\section*{Photoneutralisation of boron and phosphorus in silicon}

An infrared line spectrum of a shallow impurity measures its neutral centres: the integrated absorption of the lines is taken as proportional to the density of neutral centres, with the same factor in the dark and under illumination. In compensated silicon some of the boron and phosphorus is ionised and missing from the spectrum. This guide derives how much band-gap light returns to the neutral state, and which generation rate is needed.

\subsection*{1. Premises and notation}

Phosphorus is the donor, with total density $N_D$, and boron is the acceptor, with total density $N_A$. Superscripts give the charge state, so
\begin{equation}
N_D=N_D^0+N_D^+,\qquad N_A=N_A^0+N_A^- .
\end{equation}
The free-electron and free-hole densities are $n$ and $p$. Light creates free pairs uniformly at the rate $G$ per volume. The following processes are kept.

\begin{itemize}
\item Attractive capture: $D^++e\to D^0$ at the rate $c_n^+nN_D^+$, and $A^-+h\to A^0$ at the rate $c_p^-pN_A^-$.
\item Capture at neutral centres (free-to-bound recombination): $D^0+h\to D^+$ at the rate $c_p^0pN_D^0$, and $A^0+e\to A^-$ at the rate $c_n^0nN_A^0$.
\item Thermal emission: $D^0\to D^++e$ at the rate $e_nN_D^0$, and $A^0\to A^-+h$ at the rate $e_pN_A^0$.
\item Pair recombination: $D^0+A^0\to D^++A^-$ at the rate $WN_D^0N_A^0$, with one mean coefficient $W>0$ for all pairs.
\end{itemize}

Direct recombination of free electrons with free holes, excitons, and ionisation by the probe beam are left out. The sample is uniform, electrically neutral and in a steady state.

\subsection*{2. The occupancy ratios}

\textbf{Predict:} which processes turn $D^0$ into $D^+$, and which one reverses them?

Three processes ionise a neutral donor: emission, hole capture and pair recombination. One process, electron capture, neutralises an ionised donor. Equating the rates gives
\begin{equation}
c_n^+nN_D^+=\left(e_n+c_p^0p+WN_A^0\right)N_D^0 ,
\end{equation}
and the same count for the acceptor gives
\begin{equation}
c_p^-pN_A^-=\left(e_p+c_n^0n+WN_D^0\right)N_A^0 .
\end{equation}
Division yields the two occupancy ratios,
\begin{equation}
\frac{N_D^+}{N_D^0}=\frac{e_n+c_p^0p+WN_A^0}{c_n^+n},\qquad
\frac{N_A^-}{N_A^0}=\frac{e_p+c_n^0n+WN_D^0}{c_p^-p}.
\end{equation}
Without the pair terms they become $(e_n+c_p^0p)/(c_n^+n)$ and $(e_p+c_n^0n)/(c_p^-p)$.

\textbf{Predict:} does $c_n^+\gg c_p^0$ by itself make the donor ratio small?

It does not, because the ratio also contains $p/n$. The product of the two ratios is free of this difficulty. All terms in the numerators are non-negative, so dropping emission and pair recombination can lower the product but cannot raise it:
\begin{equation}
\frac{N_D^+}{N_D^0}\,\frac{N_A^-}{N_A^0}\ \ge\ \frac{c_p^0c_n^0}{c_n^+c_p^-}.
\end{equation}
This is a lower bound on the ionisation that light can leave behind. To find the ionisation itself, $n$ and $p$ must be tied to $G$.

\subsection*{3. Where the generated pairs go}

Free electrons are supplied by light and by donor emission, and are lost by capture at $D^+$ and $A^0$:
\begin{equation}
G+e_nN_D^0=c_n^+nN_D^++c_n^0nN_A^0 .
\end{equation}

\textbf{Predict:} what remains when the donor balance replaces $c_n^+nN_D^+$?

The emission terms cancel, and
\begin{equation}
G=WN_D^0N_A^0+c_p^0pN_D^0+c_n^0nN_A^0 .
\end{equation}
In a steady state the generation rate therefore equals the sum of pair and free-to-bound recombination at every light level. A threshold for neutralisation has to compare $G$ with a fixed quantity, which the next steps identify.

\subsection*{4. Low temperature and trapped-charge neutrality}

Two further premises now enter. First, the temperature is low enough to drop $e_n$ and $e_p$. Their size follows from detailed balance in the dark. For a non-degenerate conduction band with effective density of states $N_c$, a donor binding energy $E_D$ and a twofold degenerate neutral donor level, equilibrium requires $nN_D^+/N_D^0=(N_c/2)\,e^{-E_D/k_BT}$. Balancing emission against capture gives the first relation below. The second follows likewise for a fourfold degenerate neutral acceptor level with binding energy $E_A$ and valence-band density of states $N_v$:
\begin{equation}
e_n=\frac{c_n^+N_c}{2}\,e^{-E_D/k_BT},\qquad
e_p=\frac{c_p^-N_v}{4}\,e^{-E_A/k_BT}.
\end{equation}

Second, the free charge is small compared with the trapped charge. Neutrality reads $p+N_D^+=n+N_A^-$, so for $|p-n|\ll N_D^+,N_A^-$ the two ionised densities share one value $x$:
\begin{equation}
N_D^+=N_A^-=x,\qquad d\equiv N_D^0=N_D-x,\qquad a\equiv N_A^0=N_A-x .
\end{equation}

\textbf{Predict:} what is $x$ in the dark?

With $G=0$ every term of the recombination sum vanishes, so $ad=0$. The less abundant impurity is then completely ionised, $x=\min(N_A,N_D)$, and the other shows the neutral density $|N_A-N_D|$. The dark spectrum thus gives the difference of the two totals, and light is needed to obtain each total.

\subsection*{5. Solving for the carriers}

Let $J_n=c_n^+xn$ and $J_p=c_p^-xp$ be the attractive capture rates, and define
\begin{equation}
u=\frac{c_n^0a}{c_n^+x},\qquad v=\frac{c_p^0d}{c_p^-x}.
\end{equation}
Here $u$ is the ratio of electron capture at neutral acceptors to electron capture at ionised donors, and $v$ is the corresponding ratio for holes. The donor and acceptor balances become
\begin{equation}
J_n=vJ_p+Wad,\qquad J_p=uJ_n+Wad .
\end{equation}

\textbf{Predict:} substitute the second equation into the first. What condition must $u$ and $v$ obey?

The substitution gives $J_n(1-uv)=Wad(1+v)$. For $a,d>0$ the right side is positive, so $uv<1$, and
\begin{equation}
n=\frac{Wad}{c_n^+x}\,\frac{1+v}{1-uv},\qquad
p=\frac{Wad}{c_p^-x}\,\frac{1+u}{1-uv}.
\end{equation}
Without emission the electron balance of Section 3 is $G=J_n(1+u)$. Hence
\begin{equation}
G=Wad\,\frac{(1+u)(1+v)}{1-uv}.
\end{equation}
With $\rho_n=c_n^0/c_n^+$ and $\rho_p=c_p^0/c_p^-$ this is an explicit relation between light and ionisation:
\begin{equation}
G(x)=W(N_A-x)(N_D-x)\,
\frac{\left[x+\rho_n(N_A-x)\right]\left[x+\rho_p(N_D-x)\right]}
{x^2-\rho_n\rho_p(N_A-x)(N_D-x)} .
\end{equation}

\subsection*{6. One ionisation for each light level}

\textbf{Predict:} does more light lower $x$ throughout, or could $G(x)$ turn back?

Write $F=(1+u)(1+v)/(1-uv)$. Differentiation gives
\begin{equation}
\frac{\partial F}{\partial u}=\frac{(1+v)^2}{(1-uv)^2}>0 ,
\end{equation}
and the same holds for $v$ by symmetry. When $x$ rises, $a$, $d$, $u$ and $v$ all fall, so $G=WadF$ falls as well. It vanishes at $x=\min(N_A,N_D)$ and diverges where $uv=1$. Every $G>0$ therefore has one solution $x$, and this solution decreases as $G$ increases.

The condition $uv=1$ is a quadratic equation. With $q=\sqrt{\rho_n\rho_p}<1$ its positive root is
\begin{equation}
x_s=\frac{2qN_AN_D}{q(N_A+N_D)+\sqrt{q^2(N_A+N_D)^2+4(1-q^2)N_AN_D}} ,
\end{equation}
which is the lower limit of $x$ under trapped-charge neutrality.

\subsection*{7. The neutralisation threshold}

\textbf{Predict:} let capture at neutral centres become arbitrarily weak. At which $G$ does $x$ reach zero?

For any fixed $x>0$, letting $\rho_n,\rho_p\to0$ gives $u,v\to0$ and $F\to1$, so $G(x)\to W(N_A-x)(N_D-x)$. The relevant scale is
\begin{equation}
G_0=WN_AN_D,\qquad \gamma=\frac{G}{G_0},
\end{equation}
where $G_0$ is the pair recombination rate that the sample would have if every impurity were neutral.

For $\gamma<1$ the limiting equation $(N_A-x)(N_D-x)=\gamma N_AN_D$ has a positive root below both totals,
\begin{equation}
x=\tfrac12\left[N_A+N_D-\sqrt{(N_A+N_D)^2-4(1-\gamma)N_AN_D}\right],
\end{equation}
so a finite part of both species stays ionised.

For $\gamma\ge1$ choose any small density $\delta>0$. In the limit, $G(\delta)\to W(N_A-\delta)(N_D-\delta)<G_0\le G$. Since $G(x)$ decreases with $x$, the solution lies below $\delta$. As $\delta$ is arbitrary, $x\to0$ and both species become neutral. In the limit $\rho_n,\rho_p\to0$ at fixed $N_A$, $N_D$, $W$ and $G$, the criterion for photoneutralisation is thus
\begin{equation}
G\ge WN_AN_D .
\end{equation}

\textbf{Predict:} for finite $\rho_n$ and $\rho_p$ above threshold, what sets the remaining ionisation?

Let $x\ll N_A,N_D$ and $x/N_A+x/N_D\ll\gamma-1$. Then $a$ and $d$ may be replaced by $N_A$ and $N_D$. With $A=\rho_nN_A$ and $B=\rho_pN_D$ the relation becomes $(x+A)(x+B)=\gamma(x^2-AB)$, or
\begin{equation}
(\gamma-1)x^2-(A+B)x-(\gamma+1)AB=0 .
\end{equation}
For $\gamma>1$ the product of its roots is negative, so there is one positive root:
\begin{equation}
x\simeq\frac{A+B+\sqrt{(A+B)^2+4(\gamma^2-1)AB}}{2(\gamma-1)} .
\end{equation}
Free-to-bound recombination enters through $A$ and $B$: it sets the residue above threshold, while pair recombination sets the threshold.

\subsection*{8. Very strong light}

As $x$ approaches $x_s$, both $n$ and $p$ diverge, and their ratio tends to $c_p^0d/(c_n^+x)$. Unless this ratio is 1, $|p-n|$ also diverges and the premise $|p-n|\ll x$ fails. The limit $G\to\infty$ must therefore be taken with the full neutrality condition.

\textbf{Predict:} what does full neutrality say about $p/n$ when both densities are large?

From $p-n=N_A^--N_D^+$ follows $|p-n|\le\max(N_A,N_D)$. The recombination sum of Section 3 obeys $G\le WN_DN_A+c_p^0pN_D+c_n^0nN_A$, so $G\to\infty$ drives at least one carrier density to infinity. The bounded difference takes the other along, and $p/n\to1$. The occupancy ratios of Section 2 then tend to
\begin{equation}
\frac{N_D^+}{N_D^0}\to\frac{c_p^0}{c_n^+},\qquad
\frac{N_A^-}{N_A^0}\to\frac{c_n^0}{c_p^-}.
\end{equation}
Both are small if attractive capture far exceeds capture at neutral centres, and their product equals the lower bound of Section 2.

\subsection*{9. Illustration: total boron and phosphorus in float-zone silicon}

A float-zone crystal at 10 K contains 10¹³ cm$^{-3}$ boron and 4 × 10¹² cm$^{-3}$ phosphorus. Uniform band-gap illumination generates 2 × 10¹⁰ pairs per cm$^3$ and second. The kinetic parameters are assumed, so the results belong to the model:

\begin{itemize}
\item attractive capture, assumed: $c_n^+=$ 2 × 10⁻⁶ cm$^3$/s and $c_p^-=$ 10⁻⁶ cm$^3$/s;
\item capture at neutral centres, assumed: $c_n^0=$ 2 × 10⁻¹⁰ cm$^3$/s and $c_p^0=$ 3 × 10⁻¹⁰ cm$^3$/s;
\item pair recombination, assumed: $W=$ 10⁻¹⁶ cm$^3$/s;
\item binding energy, assumed equal for both impurities: 45 meV;
\item effective density of states at this temperature, assumed equal for both bands: 10¹⁷ cm$^{-3}$.
\end{itemize}

\textbf{Predict:} is the light above or below threshold?

The threshold is $G_0=$ 4.00 × 10⁹ cm$^{-3}$s$^{-1}$, so $\gamma=$ 5 and the light is above it. Solving $G(x)=G$ numerically gives
\begin{center}
$x=$ 1.64 × 10⁹ cm$^{-3}$.
\end{center}
The explicit root of Section 7 gives 1.64 × 10⁹ cm$^{-3}$, and the lower limit is $x_s=$ 1.10 × 10⁹ cm$^{-3}$. The ionised share is 0.0411 \% of the phosphorus and 0.0164 \% of the boron.

The premises are checked with the same solution. The carrier densities are $n=$ 3.78 × 10⁶ cm$^{-3}$ and $p=$ 7.03 × 10⁶ cm$^{-3}$, so $|p-n|/x$ is 0.198 \%. Thermal emission has the coefficients $e_n=$ 2.09 × 10⁻¹² s$^{-1}$ and $e_p=$ 5.24 × 10⁻¹³ s$^{-1}$. The competing free-carrier terms are $c_p^0p=$ 0.00211 s$^{-1}$ and $c_n^0n=$ 7.57 × 10⁻⁴ s$^{-1}$, each more than a million times larger than the emission coefficient it competes with.

\textbf{Predict:} how do the two spectra change when the light is switched on?

\begin{center}
\begin{tabular}{lccc}
Generation rate & Neutral B (cm$^{-3}$) & Neutral P (cm$^{-3}$) & Ionised share of P (\%)\\
\hline
$0$ & 6.00 × 10¹² & $0$ & $100$\\
$G_0/2$ & 8.38 × 10¹² & 2.38 × 10¹² & 40.4\\
$G$ as given & 1.00 × 10¹³ & 4.00 × 10¹² & 0.0411
\end{tabular}
\end{center}

The phosphorus lines appear, and the boron lines grow by the factor 1.67. In this model the illuminated spectrum yields the total boron and the total phosphorus, with relative deficits equal to the ionised shares $x/N_A$ and $x/N_D$.

The generation rate $G$ is varied in the figure, which shows the ionised share of the phosphorus from the relation $G(x)$ for the assumed $c_n^0$ and $c_p^0$ and for both raised by factors of 10 and 100. Held fixed are $N_A=$ 10¹³ cm$^{-3}$, $N_D=$ 4 × 10¹² cm$^{-3}$, $W=$ 10⁻¹⁶ cm$^3$/s and the two attractive capture coefficients listed above. The weaker the capture at neutral centres, the more sharply the share drops around the threshold $G_0$ and the smaller the residue above it.

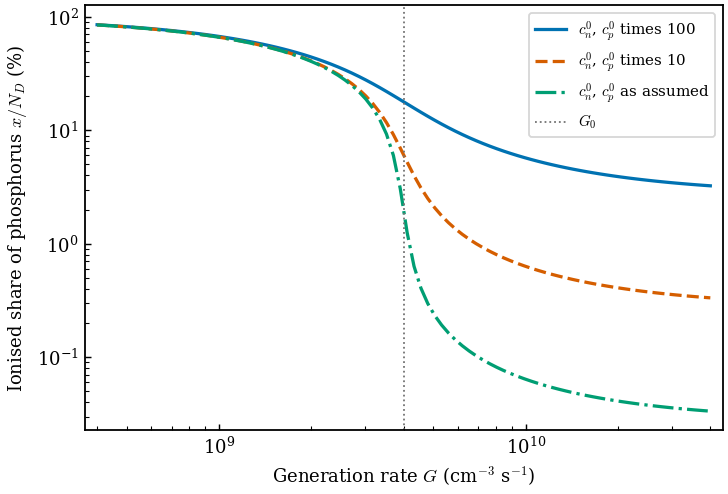

